# From a loss map to a mean free path

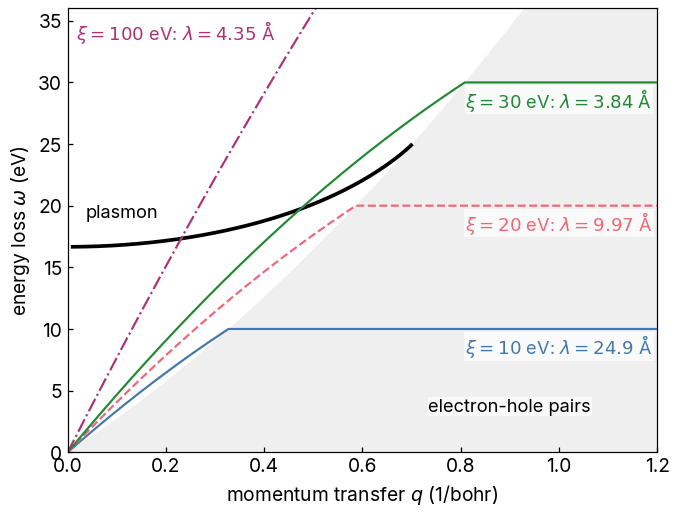

Momentum-resolved energy-loss spectroscopy measures what a metal absorbs at each $q$ and $\omega$. Thin-film attenuation, corrected for elastic scattering, gives $\lambda$, the mean distance an electron travels between losses. This map, calculated for a uniform electron gas (random-phase approximation, $r_s=2$), connects the two.

## See which losses are open

Each coloured line is a ceiling for an electron starting $\xi$ above the Fermi level: only losses below it are possible. Momentum conservation sets the rising part, the filled Fermi sea the flat part.

Follow the dashed line. Its plateau lies higher than the plasmon's lowest energy, yet it never meets the black curve: the energy suffices, but not at the required momentum. The green line does cross, opening the plasmons from there to the black curve's right end.

## Weigh them

The link is $\lambda\propto E/A$. Here $E=\xi+12.5$ eV is the energy above the band bottom, and $A$ is the loss strength below the ceiling, weighted by $1/q$.

From green to magenta, $E$ grows by $112.5/42.5=2.65$. Divide this by the ratio of the two printed $\lambda$ values: $A$ grew only about 2.3-fold. The faster electron has more ways to lose energy, yet travels farther. Two such $\lambda$ values thus predict a growth in summed loss strength that spectroscopy can check.